# Largest share of the middle charge state of a negative-U vacancy

## Problem

A model of the silicon vacancy has three charge states, $q=0,1,2$, written $0$, $+$ and $++$, with degeneracies $g(q)$. The Fermi level $\mu$ is measured upward from the valence-band top, and $E(q)$ is the formation energy at $\mu=0$. The transition levels and the correlation energy are

$$\varepsilon(+/0)=E(0)-E(+),\qquad \varepsilon({++}/+)=E(+)-E({++}),$$

$$U=E(0)+E({++})-2E(+)=\varepsilon(+/0)-\varepsilon({++}/+).$$

The following parameters are assumed, so the numerical results belong to the model.

| Parameter | Assumed value |
|---|---|
| $\varepsilon(+/0)$ | 0.05 eV |
| $\varepsilon({++}/+)$ | 0.13 eV |
| $g(0)$, $g(+)$, $g({++})$ | 3, 6, 1 |

The vacancies are independent of one another and have a fixed total concentration $N$ = 10¹⁵ cm⁻³. Their charge states are in equilibrium with an electron reservoir at $T$ = 100 K, and $\mu$ can be varied freely.

1. Derive the largest fraction of vacancies in state $+$ and the Fermi level at which it occurs.
2. Evaluate both, and find the three concentrations and the mean charge there.
3. Find the full width in $\mu$ of the peak at half its height.

## Solution

### 1. The bound

Forming state $q$ hands $q$ electrons to the reservoir, so its formation energy is $E(q)+q\mu$. With Boltzmann's constant $k$, the grand-canonical weights and the fractions are

$$w_q=g(q)\exp\left[-\frac{E(q)+q\mu}{kT}\right],\qquad f_q=\frac{w_q}{w_0+w_++w_{++}}.$$

Divide each weight by $\sqrt{w_0w_{++}}$. For the middle state $\mu$ cancels:

$$r\equiv\frac{w_+}{\sqrt{w_0w_{++}}}=g\,e^{U/2kT},\qquad g=\frac{g(+)}{\sqrt{g(0)\,g({++})}}.$$

The outer weights become $e^{-x}$ for state $0$ and $e^{x}$ for state $++$, where

$$x=\frac12\ln\frac{w_{++}}{w_0}=\frac{\mu^*-\mu}{kT},$$

$$\mu^*=\frac{\varepsilon(+/0)+\varepsilon({++}/+)}{2}+\frac{kT}{2}\ln\frac{g({++})}{g(0)}.$$

Hence

$$f_+=\frac{r}{r+2\cosh x}.$$

Since $\cosh x\ge1$, with equality at $x=0$, we obtain for $U<0$

$$\boxed{f_+\le\frac{r}{2+r},\qquad r=g\,e^{-|U|/2kT}.}$$

The maximum lies at $\mu=\mu^*$, where the outer populations are equal: $f_0=f_{++}=1/(2+r)$.

### 2. Values at the maximum

The levels give $U$ = −80 meV, so the reaction $V^{+}+V^{+}\to V^{0}+V^{++}$ between vacancies $V$ releases energy. With $kT$ = 8.617 meV,

$|U|/2kT$ = 80 meV / 17.23 meV = 4.64.

The degeneracy factor is $g$ = 3.46, and therefore

$r$ = 3.46 × exp(−4.64) = 0.0334.

The largest fraction in state $+$ is $r/(2+r)$ = **1.64 %**.

The midpoint of the two levels lies at 90.0 meV, and the degeneracy term adds -4.7 meV. The maximum thus lies at $\mu^*$ = **85.3 meV** above the valence-band top. The concentrations there are

- $N_+=Nr/(2+r)$ = 1.64 × 10¹³ cm⁻³,
- $N_0=N_{++}=N/(2+r)$ = 4.92 × 10¹⁴ cm⁻³.

The mean charge, in units of the elementary charge, is

$$\bar q=f_++2f_{++}=1+\frac{2\sinh x}{r+2\cosh x}.$$

At the maximum $\bar q=1$, although 98.4 % of the vacancies are then neutral or doubly charged.

### 3. Width of the peak

Half height requires $r+2\cosh x=2(2+r)$, that is, $\cosh x=2+r/2$. The two roots have opposite signs and equal magnitude, so the full width is

$$\Delta\mu=2kT\,\operatorname{arcosh}\left(2+\frac r2\right).$$

This gives $\Delta\mu$ = **22.9 meV**. State $+$ holds more than half its largest share for Fermi levels between 73.8 meV and 96.7 meV above the valence-band top.

The Fermi level $\mu$ is varied across the peak in the figure, which shows the three fractions on a logarithmic scale at $T$ = 100 K and $U$ = −80 meV. As $\mu$ rises, the majority passes directly from state $++$ to state $0$, and $f_+$ reaches its bound of 1.64 % at $\mu^*$, where the two outer fractions cross. The half-height line cuts the curve of $f_+$ at two points $\Delta\mu$ = 22.9 meV apart.

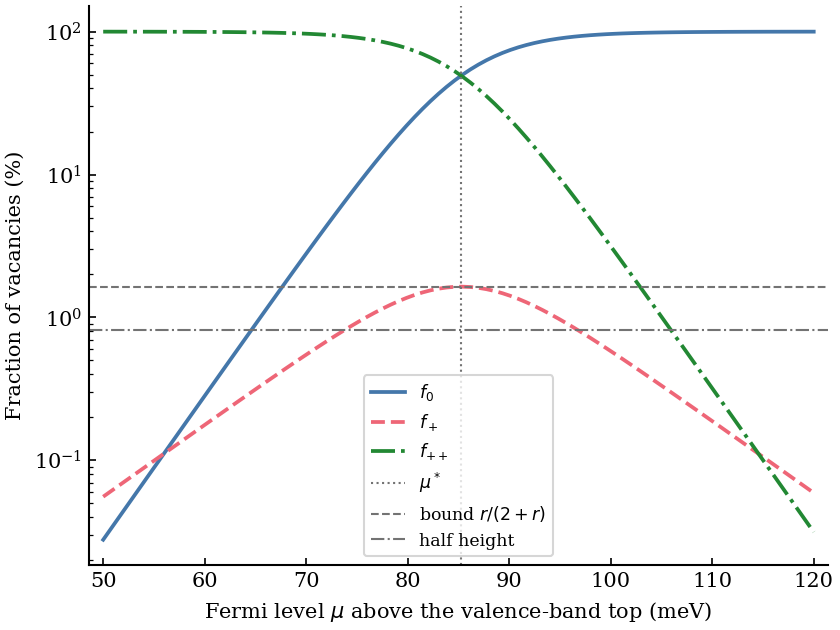

